\section*{Diffusive rinse-up law for a leaching pipe}

Clean water that flows through a pipe picks up the contaminant that diffuses out of the wall. As the layer next to the water empties, the contaminant has to come from greater depth, and the concentration at the outlet falls. We call this fall the rinse-up. For a pipe of length $L$ and inner diameter $d$, a water velocity $u$, and a wall with initial extractable concentration $c_0$ and diffusion coefficient $D$, we derive the rinse-up law
\begin{equation}\label{eq:law}
c_R(t)=\frac{4Lc_0}{d\,u}\sqrt{\frac{D}{\pi t}} .
\end{equation}
Diffusion in the wall gives the flux into the water, and a mass balance on the water turns that flux into an outlet concentration. The law applies once the time $t$ is long compared with the transit time $L/u$, and for as long as the diffusion length $\sqrt{Dt}$ is small compared with both the wall thickness and the bore. We put a bound on each of these conditions and on the premise of a perfectly rinsed surface.

\subsection*{Conventions and premises}

The coordinate $z$ runs along the pipe, from the inlet at $z=0$ to the outlet at $z=L$. The coordinate $x$ is the depth in the wall, with $x=0$ at the wetted surface and $x=b$ at the outer surface. We write $C$ for the mass of contaminant per volume of wall and $c$ for its mass per volume of water. The flux $J$ is the mass that crosses a unit area of wetted surface per unit time, counted positive from the wall into the water. The volume flow and the transit time are
\begin{equation}
Q=\frac{\pi d^2u}{4},\qquad \tau=\frac{L}{u}.
\end{equation}
The premises are the following.

\begin{enumerate}
\item \textbf{Fickian wall.} One species diffuses normal to the surface, with a constant coefficient $D$. It reacts neither in the wall nor in the water.
\item \textbf{Uniform start.} At $t=0$ the wall holds the extractable concentration $c_0$ at every point.
\item \textbf{Thick, flat wall.} The wall is treated as the half-space $x>0$.
\item \textbf{Perfectly rinsed surface.} Wherever water touches the wall, $C=0$ at $x=0$.
\item \textbf{Plug flow.} The water moves at the constant velocity $u$, its concentration is uniform over each cross-section, and it does not mix along the axis.
\item \textbf{Clean supply.} The pipe is full of clean water at $t=0$, and the water that enters afterwards is clean.
\end{enumerate}

Premise 4 makes the problem in the wall independent of the concentration in the water. We can therefore solve for the wall first and use its flux as a known source in the water.

\subsection*{Step 1: the concentration profile in the wall}

By Fick's first law the flux in the direction of increasing $x$ is $-D\,\partial C/\partial x$. The content of a thin layer changes at a rate equal to the flux that enters minus the flux that leaves. With constant $D$ this balance and premises 2 to 4 give
\begin{equation}\label{eq:diff}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=c_0,\qquad C(0,t)=0 .
\end{equation}
Neither the equation nor its conditions contain $z$, so the profile is the same all along the pipe.

The problem is unchanged when $x$ is multiplied by any positive factor and $t$ by the square of that factor. By the uniqueness theorem for bounded solutions of the diffusion equation, the solution is unchanged too. It is therefore a function of the ratio $x/\sqrt{t}$, and we write
\begin{equation}
C=c_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
\end{equation}
The derivatives of the new variable are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. The left side of the diffusion equation becomes $-c_0\eta f'/(2t)$ and the right side becomes $c_0f''/(4t)$, so that
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=0,\qquad f(\infty)=1 .
\end{equation}
The last condition is the initial condition, because $\eta\to\infty$ as $t\to0$ at fixed depth.

Multiplying by $e^{\eta^2}$ turns the equation into $(e^{\eta^2}f')'=0$, so $f'=Ae^{-\eta^2}$ with a constant $A$. We integrate from $\eta=0$, where $f$ vanishes. The Gaussian integral $\int_0^\infty e^{-s^2}\,\mathrm{d}s=\sqrt{\pi}/2$ and the condition at infinity fix $A=2/\sqrt{\pi}$. With the subscript $h$ for the half-space, the profile is
\begin{equation}\label{eq:profile}
C_h(x,t)=c_0\,\mathrm{erf}\frac{x}{2\sqrt{Dt}},\qquad \mathrm{erf}\,\eta=\frac{2}{\sqrt{\pi}}\int_0^\eta e^{-s^2}\,\mathrm{d}s .
\end{equation}
The depleted layer keeps its shape and widens in proportion to $\sqrt{Dt}$.

\subsection*{Step 2: the flux into the water}

Differentiating Eq.~\eqref{eq:profile} gives the gradient
\begin{equation}\label{eq:grad}
\frac{\partial C_h}{\partial x}=\frac{c_0}{\sqrt{\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right).
\end{equation}
The water lies on the side of negative $x$, so our sign convention makes $J=+D\,\partial C/\partial x$ at $x=0$. Hence
\begin{equation}\label{eq:flux}
J_h(t)=c_0\sqrt{\frac{D}{\pi t}} .
\end{equation}
The flux diverges at $t=0$, but its time integral is finite. The mass released per unit area up to the time $t$ is
\begin{equation}\label{eq:m}
m(t)=\int_0^tJ_h(s)\,\mathrm{d}s=2c_0\sqrt{\frac{Dt}{\pi}} .
\end{equation}
Conservation of mass requires this to equal the mass missing from the wall. With $\mathrm{erfc}=1-\mathrm{erf}$, an integration by parts gives $\int_0^\infty\mathrm{erfc}\,\eta\,\mathrm{d}\eta=1/\sqrt{\pi}$. The missing mass $\int_0^\infty(c_0-C_h)\,\mathrm{d}x$ is thus $2c_0\sqrt{Dt}/\sqrt{\pi}$, in agreement with Eq.~\eqref{eq:m}.

\subsection*{Step 3: the mass balance on the water}

Take a slice of the pipe between $z$ and $z+\Delta z$. It holds the water volume $(\pi d^2/4)\Delta z$ and touches the wall area $\pi d\,\Delta z$. By premise 5, contaminant crosses its two ends by being carried with the flow, so
\begin{equation}
\frac{\pi d^2}{4}\Delta z\,\frac{\partial c}{\partial t}=Q\,[c(z,t)-c(z+\Delta z,t)]+\pi d\,\Delta z\,J .
\end{equation}
Dividing by the volume and letting $\Delta z\to0$ gives
\begin{equation}\label{eq:water}
\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=\frac{4}{d}J ,
\end{equation}
where $4/d$ is the wall area per volume of water.

The left side is the rate of change of $c$ in a parcel of water that moves at the velocity $u$. A parcel that leaves at a time $t\ge\tau$ entered at $t-\tau$, and by premise 6 it was clean then. For a flux that is the same at every $z$, integration along the path of the parcel gives
\begin{equation}\label{eq:path}
c_{\rm out}(t)=c(L,t)=\frac{4}{d}\int_{t-\tau}^{t}J(s)\,\mathrm{d}s .
\end{equation}
For $J=J_h$ the integral is $m(t)-m(t-\tau)$, and therefore
\begin{equation}\label{eq:full}
c_{\rm out}(t)=\frac{8c_0}{d}\sqrt{\frac{D}{\pi}}\left(\sqrt{t}-\sqrt{t-\tau}\right),\qquad t\ge\tau .
\end{equation}
A parcel that leaves before $t=\tau$ was already in the pipe at the start and has collected contaminant since then, so its concentration is $4m(t)/d$. This grows with time. After $t=\tau$ the outlet concentration falls, because its derivative $(4/d)[J_h(t)-J_h(t-\tau)]$ is negative. The maximum is therefore reached at $t=\tau$:
\begin{equation}\label{eq:peak}
c_{\max}=\frac{8c_0}{d}\sqrt{\frac{D\tau}{\pi}} .
\end{equation}

\subsection*{Step 4: the rinse-up law}

We use the identity $\sqrt{t}-\sqrt{t-\tau}=\tau/(\sqrt{t}+\sqrt{t-\tau})$ in Eq.~\eqref{eq:full}, take $\sqrt{t}$ out of the denominator and insert $\tau=L/u$:
\begin{equation}\label{eq:factor}
c_{\rm out}(t)=\frac{4Lc_0}{d\,u}\sqrt{\frac{D}{\pi t}}\;\frac{2}{1+\sqrt{1-\tau/t}} .
\end{equation}
The last factor tends to 1 for $t\gg\tau$, and what remains is the law $c_R(t)$ of Eq.~\eqref{eq:law}. In this limit the flux is constant during one transit. The law can then be read as $c_R=\pi dL\,J_h/Q$, the release rate of the whole wall divided by the volume flow.

To bound the last factor, put $\sigma=\sqrt{1-\tau/t}$, which lies between 0 and 1. The factor exceeds 1 by $(1-\sigma)/(1+\sigma)=(\tau/t)/(1+\sigma)^2$. Since $2\sigma\le1+\sigma\le2$,
\begin{equation}\label{eq:transit}
\frac{\tau}{4t}\le\frac{c_{\rm out}}{c_R}-1\le\frac{\tau}{4(t-\tau)},\qquad t>\tau .
\end{equation}

The law also follows for a pipe that is dry at first and starts to fill at $t=0$. The wall at $z$ is then first wetted at the time $z/u$, and its flux is $J_h(t')$ with the local age $t'=t-z/u$. The age $t'$ is constant along the path of a parcel, so each parcel receives a constant flux throughout its transit. Equation~\eqref{eq:water} gives
\begin{equation}\label{eq:dry}
c_{\rm out}(t)=\frac{4\tau}{d}J_h(t-\tau)=c_R(t-\tau),\qquad t>\tau .
\end{equation}
For this dry start, Eq.~\eqref{eq:law} holds without a correction factor if time is counted from the first arrival of water at the outlet.

\subsection*{What follows from the law}

\paragraph{Time dependence.} A plot of $\ln c_R$ against $\ln t$ is a straight line of slope $-1/2$. Halving the outlet concentration takes four times the total rinsing time, so each halving takes four times as long as the one before.

\paragraph{Time to reach a limit.} Setting $c_R$ equal to a prescribed limit $c_*$ and solving for the time gives
\begin{equation}\label{eq:tstar}
t_*=\frac{D}{\pi}\left(\frac{4Lc_0}{d\,u\,c_*}\right)^2 .
\end{equation}
Doubling the length or the initial concentration multiplies this time by four. Doubling the velocity divides it by four.

\paragraph{Role of the flow.} The total mass that has left the wall is
\begin{equation}\label{eq:M}
M(t)=\pi dL\,m(t)=2dLc_0\sqrt{\pi Dt},
\end{equation}
which does not contain $u$. A faster flow lowers the outlet concentration by dilution, while the wall empties at the same rate as before. Under premise 4, a period of fast flushing therefore leaves the wall in the same state as an equally long period of slow flushing.

\paragraph{What outlet readings determine.} The wall enters the law through the product $c_0\sqrt{D}$. Two walls with the same product give the same curve, so readings that obey the law cannot separate $c_0$ from $D$. The product suffices for a forecast: one reading $c_1$ at a time $t_1$ gives $t_*=t_1(c_1/c_*)^2$, provided that the law holds at both times.

\subsection*{Range of validity}

We now relax premises 3 and 4, one feature at a time, and keep the Fickian wall, the uniform start and the plug flow. Equation~\eqref{eq:path} is an integral of the flux over the last transit. A relative bound on the flux that holds throughout that interval is therefore also a relative bound on the outlet concentration.

\subsubsection*{The far side of the wall}

Let the wall be a flat slab of thickness $b$ whose outer surface passes no contaminant, so that $\partial C/\partial x=0$ at $x=b$. With $\ell=2\sqrt{Dt}$, the solution is the sum of images
\begin{equation}
c_0-C=c_0\sum_{n=0}^\infty(-1)^n\left[\mathrm{erfc}\frac{2nb+x}{\ell}+\mathrm{erfc}\frac{2(n+1)b-x}{\ell}\right].
\end{equation}
Each term solves the diffusion equation and vanishes inside the wall as $t\to0$. Each bracket is symmetric about $x=b$ and so has zero slope there. At $x=0$ successive terms cancel in pairs and leave $c_0\,\mathrm{erfc}\,0=c_0$, which is premise 4. Differentiating term by term at $x=0$ and collecting equal exponentials gives
\begin{equation}\label{eq:images}
\frac{J}{J_h}=1+2\sum_{n=1}^\infty(-1)^n\exp\left(-\frac{n^2b^2}{Dt}\right).
\end{equation}
The terms alternate in sign and decrease in size, so the sum is bounded by its first term:
\begin{equation}\label{eq:far}
0\le1-\frac{J}{J_h}\le2\exp\left(-\frac{b^2}{Dt}\right).
\end{equation}

For late times we expand the same solution in the modes $\sin q_jx$, where $q_j=(2j+1)\pi/(2b)$ and $j=0,1,2,\dots$ These modes satisfy both boundary conditions and decay as $\exp(-Dq_j^2t)$. The uniform start has the coefficients $(2/b)\int_0^bc_0\sin q_jx\,\mathrm{d}x=2c_0/(bq_j)$. Each mode has the slope $q_j$ at $x=0$, so
\begin{equation}\label{eq:modes}
J=\frac{2Dc_0}{b}\sum_{j=0}^\infty\exp(-Dq_j^2t).
\end{equation}
The ratio of the second term to the first is $\exp(-2\pi^2Dt/b^2)$. Once $\sqrt{Dt}$ is comparable with $b$, the first term dominates and the power law gives way to an exponential decay with the time constant $4b^2/(\pi^2D)$. The integral of Eq.~\eqref{eq:modes} over all time is $c_0b$, the whole content of the slab per unit area.

\subsubsection*{The curvature of the wall}

Let the wall fill the region $r>a$ outside a cylinder of radius $a=d/2$. The deficit $\theta=c_0-C$ starts from zero, equals $c_0$ at $r=a$, and obeys
\begin{equation}
\mathcal{L}\theta\equiv\frac{\partial\theta}{\partial t}-D\left(\frac{\partial^2\theta}{\partial r^2}+\frac{1}{r}\frac{\partial\theta}{\partial r}\right)=0 .
\end{equation}
Two functions with the same initial and boundary values are
\begin{equation}
\theta_+=c_0\,\mathrm{erfc}\frac{r-a}{2\sqrt{Dt}},\qquad \theta_-=\sqrt{\frac{a}{r}}\,\theta_+ .
\end{equation}
The function $\theta_+$ solves the flat diffusion equation and decreases with $r$. When $\theta_-$ is inserted in $\mathcal{L}$, the terms in $\partial\theta_+/\partial r$ cancel. What remains in the two cases is
\begin{equation}
\mathcal{L}\theta_+=-\frac{D}{r}\frac{\partial\theta_+}{\partial r}\ge0,\qquad \mathcal{L}\theta_-=-\frac{D\theta_-}{4r^2}\le0 .
\end{equation}
The comparison principle for bounded solutions of parabolic equations then gives $\theta_-\le\theta\le\theta_+$. All three functions are equal at $r=a$, so $\theta$ falls away from the surface at least as steeply as $\theta_+$ and at most as steeply as $\theta_-$. The flux is $-D\,\partial\theta/\partial r$ at $r=a$. This expression equals $J_h$ for $\theta_+$ and $J_h+Dc_0/d$ for $\theta_-$. Dividing by $J_h$ gives
\begin{equation}\label{eq:curv}
0\le\frac{J}{J_h}-1\le\frac{\sqrt{\pi Dt}}{d}.
\end{equation}

\subsubsection*{A finite rate of transfer into the water}

Return to the half-space. Let $K$ be the partition coefficient, the ratio of wall concentration to water concentration at equilibrium. Suppose that the water touching the wall is in equilibrium with it, and that the contaminant crosses a thin water film with a mass transfer coefficient $k$. Then $J=k[C(0,t)/K-c]$. To isolate the effect of the film we set $c=0$ in this relation, and premise 4 is replaced by
\begin{equation}\label{eq:robin}
\frac{\partial C}{\partial x}=\kappa C\quad\text{at }x=0,\qquad \kappa=\frac{k}{KD}.
\end{equation}
The solution is a weighted average of shifted copies of Eq.~\eqref{eq:profile}:
\begin{equation}
C(x,t)=\int_0^\infty e^{-p}\,C_h(x+p/\kappa,t)\,\mathrm{d}p .
\end{equation}
It solves the diffusion equation because each copy does, and it starts from $c_0$ because the weight integrates to 1. An integration by parts gives $C=C_h+\kappa^{-1}\partial C/\partial x$. Since $C_h$ vanishes at $x=0$, Eq.~\eqref{eq:robin} is satisfied. With the gradient from Eq.~\eqref{eq:grad}, the flux is
\begin{equation}
\frac{J}{J_h}=\int_0^\infty e^{-p}\exp\left(-\frac{p^2}{4\kappa^2Dt}\right)\mathrm{d}p .
\end{equation}
We apply $1-y\le e^{-y}\le1$, valid for $y\ge0$, to the second exponential and use $\int_0^\infty p^2e^{-p}\,\mathrm{d}p=2$. The result is
\begin{equation}\label{eq:film}
0\le1-\frac{J}{J_h}\le\frac{t_k}{t},\qquad t_k=\frac{K^2D}{2k^2}.
\end{equation}

\subsubsection*{Contaminant already in the water}

Now omit the film and let the surface be in equilibrium with the passing water, $C(0,z,t)=Kc(z,t)$. We take the dry start and use $z$ and the local age $t'=t-z/u$ as variables. Equation~\eqref{eq:water} becomes $u\,\partial c/\partial z=4J/d$ at fixed $t'$. Consider the shifted profile
\begin{equation}
C=c_0\,\mathrm{erf}\frac{x+\lambda z}{2\sqrt{Dt'}} .
\end{equation}
For any positive constant $\lambda$ it solves the diffusion equation in $x$, starts from $c_0$, and gives clean water at the inlet. Its derivative along $z$ is $\lambda$ times its derivative along $x$, so $\partial c/\partial z=\lambda J/(KD)$. The water balance is therefore met for $\lambda=4KD/(d\,u)$, and the outlet concentration is
\begin{equation}
c_{\rm out}=\frac{c_0}{K}\,\mathrm{erf}\,\zeta,\qquad \zeta=\frac{2K\tau}{d}\sqrt{\frac{D}{t-\tau}} .
\end{equation}
It stays below the equilibrium value $c_0/K$. In the same notation Eq.~\eqref{eq:dry} reads $c_R(t-\tau)=2c_0\zeta/(K\sqrt{\pi})$, so the ratio of the two concentrations is $\int_0^1\exp(-\zeta^2p^2)\,\mathrm{d}p$. The same inequality for the exponential places this ratio between $1-\zeta^2/3$ and 1:
\begin{equation}\label{eq:load}
0\le1-\frac{c_{\rm out}(t)}{c_R(t-\tau)}\le\frac{t_K}{t-\tau},\qquad t_K=\frac{4K^2\tau^2D}{3d^2}.
\end{equation}
Both surface effects fade with time, which is why neither $K$ nor $k$ appears in the law.

\subsubsection*{The window}

Choose a relative tolerance $\delta$ between 0 and 1. The bounds \eqref{eq:transit}, \eqref{eq:film} and \eqref{eq:load} fall with time and set an earliest time. For the film we evaluate the bound at $t-\tau$, the start of the last transit. The bounds \eqref{eq:far} and \eqref{eq:curv} grow with time and set a latest time. Each of the five effects, taken by itself, changes the outlet concentration by at most the fraction $\delta$ when $t_{\min}\le t\le t_{\max}$, where
\begin{equation}\label{eq:tmin}
t_{\min}=\tau+\frac{1}{\delta}\max\left(\frac{\tau}{4},\,t_k,\,t_K\right),
\end{equation}
\begin{equation}\label{eq:tmax}
t_{\max}=\min\left(\frac{b^2}{D\ln(2/\delta)},\,\frac{\delta^2d^2}{\pi D}\right).
\end{equation}

\subsection*{Illustration: organotin stabiliser from a PVC pipe}

A PVC line carries ultrapure water to a wafer rinse station. Its length is 50 m, its bore is 25 mm and its wall is 2 mm thick. The water moves at 1 m/s, which gives a volume flow of 491 cm$^3$/s and a transit time of 50 s. The wall contains an organotin stabiliser, which we treat as one diffusing species. All concentrations are counted as mass of tin per volume, and the limit set for the outlet is 1 ng/L.

The model has four assumed parameters: an extractable tin concentration $c_0$ of 1 kg/m$^3$, a diffusion coefficient $D$ of 1 nm$^2$/s, a partition coefficient $K$ of 1000, and a transfer coefficient $k$ of 10 $\mu$m/s. The results below belong to this model pipe and are not data for PVC or for a particular stabiliser.

We first find the window for a tolerance $\delta$ of 0.01. The surface times $t_k$ and $t_K$ are 5 ms and 0.00533 ms. Both are shorter than $\tau/4$, so the transit sets the earliest time, and Eq.~\eqref{eq:tmin} gives 1300 s. In Eq.~\eqref{eq:tmax} the far side of the wall allows 2.39 × 10⁴ years and the curvature allows 630 years. The curvature bound is the stricter one and sets the latest time.

By Eq.~\eqref{eq:peak}, premises 1 to 6 give a peak of 1.28 $\mu$g/L at the end of the first transit. The table follows the decay with Eqs.~\eqref{eq:law} and \eqref{eq:M}. All of its times lie inside the window. From one row to the next the time grows fourfold, the outlet concentration halves, and the diffusion length and the released mass double.

\begin{center}
\begin{tabular}{rrrr}
\hline
$t$ (days) & $\sqrt{Dt}$ ($\mu$m) & $c_R$ (ng/L) & $M$ (mg)\\
\hline
1 & 0.294 & 15.4 & 1.30\\
4 & 0.588 & 7.68 & 2.60\\
16 & 1.18 & 3.84 & 5.21\\
64 & 2.35 & 1.92 & 10.4\\
256 & 4.70 & 0.960 & 20.8\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:tstar} puts the time to reach the limit at 236 days. At that time the largest of the five bounds is the one for curvature, 0.0320\,\%. To reach the limit within 30 days, the same equation calls for a velocity of 2.80 m/s in the full line, or for a line shortened to 17.8 m at the original velocity.

The plot below compares the full result, Eq.~\eqref{eq:full}, with the rinse-up law for the original line ($L$ = 50 m, $u$ = 1 m/s), on logarithmic axes that begin at the end of the first transit, $\tau$ = 50 s. There the full result has its peak of 1.28 $\mu$g/L, twice the value of the law, but from $t_{\min}$ onwards the two differ by at most 1\,\%. Both then follow a straight line of slope $-1/2$ and cross the limit $c_*$ at $t_*$ = 2.04 × 10⁷ s, or 236 days.

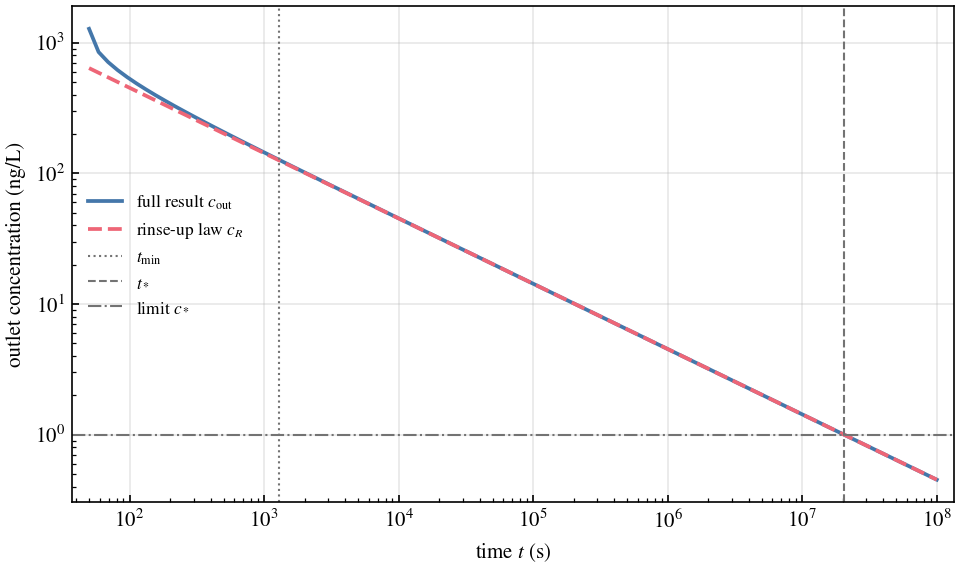

When the original line reaches the limit, the diffusion length is 4.51 $\mu$m and the wall has released 20 mg of tin. This is 0.236\,\% of its initial content $\pi b(d+b)Lc_0$. The model pipe thus meets the limit with nearly all of its tin still in the wall, behind a depleted layer that is thin compared with the wall itself.